Scheme independence of the first two beta coefficients

1. Premises and conventions

We consider quantum electrodynamics with N Dirac fermions of unit charge, in Heaviside–Lorentz units with ħ = c = 1, so that the renormalised coupling is α = e²/(4π). A renormalisation scheme is a rule that defines α(μ) at each renormalisation scale μ. A prime marks a quantity of a second scheme and never a derivative; derivatives are written out.

Premise 1 (mass independence). The coupling obeys the renormalisation group equation

  μ dα/dμ = β(α),   (1)

where β has no explicit dependence on μ or on the fermion masses. The derivative is taken with respect to ln μ. A definition with ln μ² would halve every coefficient of β.

Premise 2 (smoothness). The function β is infinitely differentiable on an interval that starts at α = 0 and includes that point, and its Taylor expansion there is

  β(α) = b₀α² + b₁α³ + b₂α⁴ + …,  with b₀ > 0.   (2)

The series need not converge, because each comparison of coefficients below involves a finite number of derivatives at α = 0.

Premise 3 (admissible change of scheme). The couplings of two schemes at the same scale μ are related by α′ = f(α), where f has no explicit dependence on μ or on the masses. On an interval that starts at α = 0 and includes that point, f is infinitely differentiable, df/dα > 0, and

  f(α) = α + c₁α² + c₂α³ + ….   (3)

We call such a map admissible on that interval. The unit coefficient of the first term says that both couplings reduce to the same charge at tree level.

For QED we take as given the one-, two- and three-loop results of perturbation theory in the modified minimal subtraction scheme (MS-bar). In the convention (1) they are

  b₀ = 2N/(3π),  b₁ = N/(2π²),  b₂ = −N(9 + 22N)/(144π³).   (4)

Sections 2 to 5 rest on Premises 1 to 3 and do not use these values. Sections 6 and 7 use in addition b₁ > 0. Throughout we abbreviate

  k = b₁/b₀,  p = b₁/b₀² = k/b₀,  q = b₂/b₀.   (5)

With the values (4), k = 3/(4π) for every N, and p = 9/(8N).

2. Transformation of the beta function

Since f has no explicit μ dependence, the chain rule gives μ dα′/dμ = (df/dα) μ dα/dμ. The beta function of the second scheme therefore satisfies

  β′(f(α)) = (df/dα) β(α).   (6)

Because df/dα > 0, the map f has a smooth inverse, and (6) defines β′ as a smooth function of α′ alone. The right side starts at order α², and α′ = α at lowest order, so β′ has an expansion of the form

  β′(α′) = b₀′α′² + b₁′α′³ + b₂′α′⁴ + ….

We expand both sides of (6) in α up to fourth order. On the right, df/dα = 1 + 2c₁α + 3c₂α² + …, and multiplication by (2) gives

  (df/dα) β = b₀α² + (b₁ + 2c₁b₀)α³ + (b₂ + 2c₁b₁ + 3c₂b₀)α⁴ + ….   (7)

On the left we need the powers of (3):

  α′² = α² + 2c₁α³ + (c₁² + 2c₂)α⁴ + …,
  α′³ = α³ + 3c₁α⁴ + …,
  α′⁴ = α⁴ + ….

Inserting them gives

  β′(f(α)) = b₀′α² + (b₁′ + 2c₁b₀′)α³ + [b₂′ + 3c₁b₁′ + (c₁² + 2c₂)b₀′]α⁴ + ….   (8)

The Taylor coefficients of (7) and (8) must agree. At order α² this gives b₀′ = b₀. At order α³ the term 2c₁b₀ then stands on both sides and cancels, which leaves b₁′ = b₁. At order α⁴ we use both results and solve for b₂′:

  b₂′ = b₂ + 2c₁b₁ + 3c₂b₀ − 3c₁b₁ − (c₁² + 2c₂)b₀.

Collecting terms, we have

  b₀′ = b₀,  b₁′ = b₁,   (9)

  b₂′ = b₂ − b₁c₁ + b₀(c₂ − c₁²).   (10)

The first two coefficients are thus the same in all schemes connected by admissible maps, and so are the ratios k and p. In particular, the values of b₀ and b₁ in (4) hold in every scheme that is connected to MS-bar in this way.

3. The higher coefficients can be chosen freely

Let cₙ be the coefficient of αⁿ⁺¹ in f and bₙ the coefficient of αⁿ⁺² in β. We compare the terms of order αⁿ⁺² in (6) for n ≥ 1 and keep track of the quantities with index n.

On the right, bₙ appears multiplied by the leading 1 of df/dα, and cₙ appears in the product of (n + 1)cₙαⁿ with b₀α². On the left, bₙ′ appears with the leading term of α′ⁿ⁺², and cₙ appears in the cross term 2cₙαⁿ⁺² of α′², multiplied by b₀. Every other contribution contains lower indices alone. Eliminating the lower primed coefficients order by order, we obtain

  bₙ′ = bₙ + (n − 1)b₀cₙ + Pₙ,   (11)

where Pₙ is a polynomial in b₀, …, bₙ₋₁ and c₁, …, cₙ₋₁. Equations (9) and (10) are the cases P₁ = 0 and P₂ = −b₁c₁ − b₀c₁².

The factor n − 1 vanishes for n = 1, so c₁ drops out of b₁′. For n ≥ 2 the factor (n − 1)b₀ is not zero, and (11) can be solved for cₙ whatever value is prescribed for bₙ′. Choosing c₂, c₃, … in turn, we can give any finite number of the coefficients b₂′, b₃′, … arbitrary values. The resulting polynomial f is admissible on a sufficiently short interval, since df/dα = 1 at the origin. Hence b₀ and b₁ are the only scheme-independent coefficients of (2). The parameter c₁ remains free in this construction.

4. The Λ parameter

We work on the weak-coupling branch, meaning the interval of positive α below the first positive zero of β, or the whole interval of Premise 2 if there is no such zero. There β > 0, and (1) can be separated as d ln μ = dα/β(α).

The function 1/β is not integrable at α = 0, so we split off its singular part. Write

  β(x) = b₀x²D(x),  D(x) = 1 + kx + qx² + …,

where D is smooth, and define

  h(x) = 1/β(x) − 1/(b₀x²) + p/x = [1 − (1 − kx)D(x)]/[b₀x²D(x)].   (12)

The product (1 − kx)D(x) equals 1 + (q − k²)x² + …, so the numerator in (12) vanishes to second order at x = 0. Therefore h is smooth there, with

  h(0) = (k² − q)/b₀.   (13)

The integral J(α) = ∫ h(x) dx, taken from 0 to α, is then smooth and vanishes at α = 0. We define

  Φ(α) = 1/(b₀α) + p ln(b₀α) − J(α).   (14)

Differentiation and the definition of h give

  dΦ/dα = −1/(b₀α²) + p/α − h(α) = −1/β(α).   (15)

By (1) and (15), ln μ + Φ(α(μ)) does not change with μ. We call this constant ln Λ:

  ln(Λ/μ) = Φ(α(μ)).   (16)

This is the solution of (1), with the scale Λ as its constant of integration. The factor b₀ inside the logarithm in (14) is a convention, and we use the same convention in every scheme. The second scheme thus has a function Φ′, built from β′ by (12) and (14), and a parameter Λ′ with ln(Λ′/μ) = Φ′(α′(μ)).

Subtracting the two solutions at the same μ gives

  ln(Λ/Λ′) = Φ(α) − Φ′(f(α)).   (17)

By (15) and (6), the derivative of the right side with respect to α is

  −1/β(α) + (df/dα)/β′(f(α)) = 0.

The right side is therefore constant, and we may evaluate it in the limit α → 0. Since b₀ and p are common to both schemes by (9), it reads

  (1/b₀)[1/α − 1/f(α)] + p ln[α/f(α)] − J(α) + J′(f(α)).

From (3), 1/f(α) = 1/α − c₁ + O(α), so the first term tends to c₁/b₀. The ratio α/f(α) tends to 1, so the logarithm tends to zero. Both integrals vanish with their upper limits. The result is

  ln(Λ/Λ′) = c₁/b₀.   (18)

No series was truncated in this argument: the limit served to evaluate a quantity already shown to be constant. Equation (18) thus holds to all orders and at finite coupling, wherever f is admissible on the weak-coupling branch. The coefficients c₂, c₃, … do not affect Λ′.

5. The slope at a fixed point

A fixed point is a coupling α* > 0 with β(α*) = 0. Suppose that it lies inside the interval on which f is admissible. Since df/dα is finite and positive there, (6) shows that β′ vanishes at f(α) if and only if β vanishes at α. The second scheme therefore has a fixed point at f(α*).

Differentiating (6) with respect to α gives

  (dβ′/dα′)(df/dα) = (d²f/dα²)β + (df/dα)(dβ/dα).

We divide by df/dα:

  dβ′/dα′ = dβ/dα + β (d²f/dα²)/(df/dα).   (19)

At the fixed point the last term vanishes, because β = 0 and the ratio of derivatives is finite. With ω denoting the slope dβ/dα at α*, and ω′ the slope dβ′/dα′ at f(α*),

  ω′ = ω.   (20)

For a small deviation δ = α − α*, the linearised form of (1) is μ dδ/dμ = ωδ, with the solution δ ∝ μ^ω. An admissible change of scheme can move the fixed point, but it preserves this exponent.

6. Construction of the 't Hooft scheme

A 't Hooft scheme is one in which b₂ and all higher coefficients vanish. We denote its coupling by a and require, in view of (9),

  β_H(a) = b₀a² + b₁a³ = b₀a²(1 + ka).   (21)

Setting b₂′ = 0 in (10) fixes the cubic coefficient of the map from α to a:

  c₂ = c₁² + kc₁ − q.   (22)

Equation (11) fixes the higher coefficients in turn. To show that the map exists as a function, we construct it from the Λ parameter.

For the beta function (21), D(x) = 1 + kx, and (12) gives h(x) = k²/[b₀(1 + kx)]. Its integral from 0 to a is p ln(1 + ka), so (14) becomes

  Φ_H(a) = 1/(b₀a) + p ln[b₀a/(1 + ka)].   (23)

Since k > 0, β_H is positive for all a > 0, and Φ_H decreases strictly by (15). It tends to +∞ as a → 0. As a → ∞ it tends to p ln(b₀/k) = −p ln p.

By (17) and (18), any admissible map to a 't Hooft scheme with quadratic coefficient c₁ has to satisfy

  Φ_H(a) = Φ(α) − c₁/b₀.   (24)

Because Φ_H is strictly decreasing, this equation has one and only one solution a > 0 for each α with

  Φ(α) − c₁/b₀ > −p ln p.   (25)

All sufficiently small α meet this condition, since Φ → +∞ as α → 0. Differentiating (24) with the help of (15) gives da/dα = β_H(a)/β(α). This derivative is positive, and the relation is (6) with β′ = β_H. The coupling defined by (24) therefore runs with the beta function (21).

It remains to show that the map is smooth at α = 0 and has the form (3). Introduce v by 1/a = 1/α + v, so that

  a = α/(1 + αv),  a/(1 + ka) = α/[1 + α(v + k)].

We insert these expressions in (24) and multiply by b₀. The singular terms 1/α and k ln(b₀α) occur on both sides and cancel, leaving

  v + c₁ − k ln[1 + α(v + k)] + b₀J(α) = 0.   (26)

The left side is smooth near α = 0, v = −c₁. It vanishes at that point, and its derivative with respect to v equals 1 there. By the implicit function theorem, (26) has a smooth solution v(α) with v(0) = −c₁. Differentiating (26) at α = 0 and using (13), we find

  dv/dα = k(k − c₁) − (k² − q) = q − kc₁  at α = 0.

Then a = α − α²v + α³v² + … becomes

  a = α + c₁α² + (c₁² + kc₁ − q)α³ + ….   (27)

The map is thus admissible wherever (25) holds, and its cubic coefficient agrees with (22). There is one 't Hooft scheme for each value of c₁, with Λ_H = Λ exp(−c₁/b₀) by (18). The choice c₁ = 0 keeps the Λ parameter of the starting scheme. By (16), a depends on μ through the ratio μ/Λ_H, so the different 't Hooft schemes differ by a rescaling of μ.

7. Running of the 't Hooft coupling and range of the map

The running follows from ln(Λ_H/μ) = Φ_H(a). As Φ_H approaches the finite value −p ln p for a → ∞, the coupling diverges at a finite scale, the Landau pole

  μ_L = Λ_H pᵖ.   (28)

To solve for a below this scale, set y = 1 + 1/(ka), which exceeds 1. Then 1/(b₀a) = p(y − 1) and b₀a/(1 + ka) = 1/(py). Equations (23) and (28) give

  ln(μ_L/μ) = p(y − 1 − ln y).

Dividing by −p and exponentiating, we obtain (−y) exp(−y) = z, with z = −exp(−1)(μ/μ_L)^(1/p). The solution of W exp(W) = z with W < −1 is the branch W₋₁ of the Lambert function. Hence −y = W₋₁(z), and

  a(μ) = −1/(k[1 + W₋₁(z)])  for μ < μ_L.   (29)

The function β_H has no positive zero, while the starting scheme may have one. Suppose that it does, and let α* be the first. By the mean value theorem, β(x) ≤ M(α* − x) on the weak-coupling branch, where M is the maximum of |dβ/dx| between 0 and α*. The integral of 1/β therefore diverges at α*, and Φ decreases from +∞ to −∞ along the branch. Condition (25) then holds below a coupling α_max defined by

  Φ(α_max) = c₁/b₀ − p ln p,  with α_max < α*.   (30)

As α approaches α_max, the 't Hooft coupling tends to infinity. The fixed point lies outside the interval on which the map is admissible, so the hypothesis of section 5 is not met. The pole (28) is present whether or not the starting beta function has a zero, and it therefore does not decide whether the starting scheme has a fixed point.

8. Numerical illustration for N = 1 and N = 3

As the starting scheme we assume a model whose beta function is the polynomial b₀α² + b₁α³ + b₂α⁴, with the coefficients (4), for all α ≥ 0. We also assume the coupling α₀ = 0.1 at a reference scale μ₀. We convert to two 't Hooft schemes: scheme A with c₁ = 0, and scheme B with the assumed value c₁ = 0.5. The couplings, scales and fixed points below are those of this model.

In the model D(x) = 1 + kx + qx², with k = 0.2387 and q < 0. With s = √(k² − 4q), which exceeds k, it factorises as

  D(x) = [1 + (k + s)x/2][1 + (k − s)x/2].

Equation (12) gives b₀h(x) = (k² − q + kqx)/D(x). The numerator equals (k/2) dD/dx + (k² − 2q)/2. The first part integrates to a logarithm of D, and the second is integrated by partial fractions:

  b₀J(α) = (k/2) ln D(α) + [(k² − 2q)/(2s)] ln([2 + (k + s)α]/[2 + (k − s)α]).   (31)

The second factor of D vanishes at a positive coupling, where dD/dx = −s. The model thus has a fixed point, with

  α* = 2/(s − k),  ω = −b₀sα*².   (32)

We obtain ln(Λ/μ₀) from (14), (16) and (31), the coefficient c₂ from (22), and a(μ₀) as the root of (24). The rows marked "cubic" give α₀ + c₁α₀² + c₂α₀³ for comparison. The Landau pole follows from (18) and (28), and α_max from (30).

  Quantity | N = 1 | N = 3

  Starting scheme
  b₀ | 0.2122 | 0.6366
  b₁ | 0.05066 | 0.1520
  b₂ | −0.006943 | −0.05039
  p | 1.125 | 0.375
  ln(Λ/μ₀) | 42.748 | 14.654
  α* | 10.27 | 5.369
  ω | −9.705 | −11.22

  Scheme A
  c₂ | 0.03272 | 0.07916
  a(μ₀) | 0.100033 | 0.100079
  a(μ₀), cubic | 0.100033 | 0.100079
  Λ/Λ_H | 1 | 1
  ln(μ_L/μ₀) | 42.880 | 14.286
  α_max | 4.146 | 2.700

  Scheme B
  c₂ | 0.4021 | 0.4485
  a(μ₀) | 0.105436 | 0.105487
  a(μ₀), cubic | 0.105402 | 0.105449
  Λ/Λ_H | 10.55 | 2.193
  ln(μ_L/μ₀) | 40.524 | 13.501

In all four cases the cubic polynomial reproduces the root of (24) to better than one part in a thousand. Schemes A and B have the same beta function, and the integral of 1/β_H from the value of a(μ₀) in scheme A to its value in scheme B is 2.356 for N = 1 and 0.7854 for N = 3. These numbers equal c₁/b₀, as (18) requires. Since b₀ is proportional to N, the ratio Λ/Λ_H of scheme B for N = 3 is the cube root of the ratio for N = 1.

For both values of N, the map to scheme A ends at α_max, below the model's fixed point. The cubic polynomial with the c₁ and c₂ of scheme B, taken as a change of scheme in its own right, is admissible for all α ≥ 0, because both coefficients are positive. It gives b₂′ = 0 and moves the fixed point to 499 for N = 1 and to 89.2 for N = 3. The slopes of β′ at these points are −9.705 and −11.22, equal to the values of ω in the starting scheme, as (20) requires.

The scale at which a given coupling is reached rises without bound in the starting scheme as α approaches α* = 5.369, at the right edge of the figure, but levels off towards the Landau pole in each 't Hooft scheme. The curves show ln(μ/μ₀) from (16) for N = 3 and α₀ = 0.1, and that of scheme B (c₁ = 0.5) is that of scheme A shifted down by c₁/b₀ = 0.7854. The curve of the starting scheme crosses the level of the pole of scheme A at α_max = 2.700, where the map to that scheme ends.

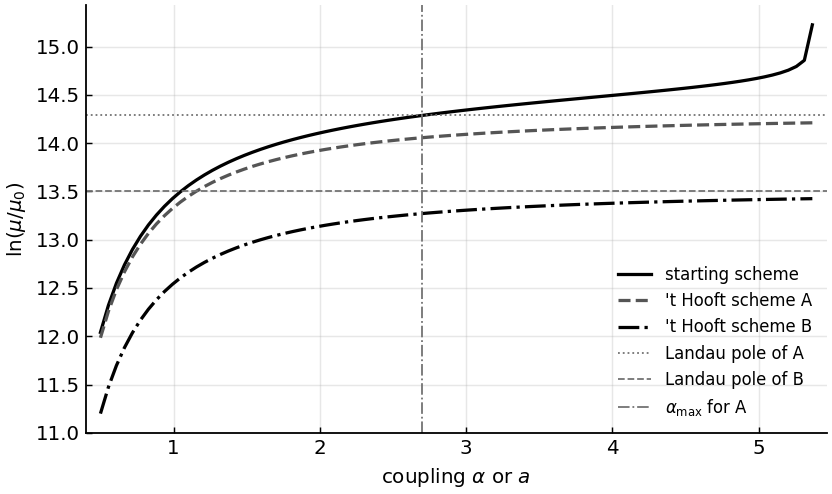

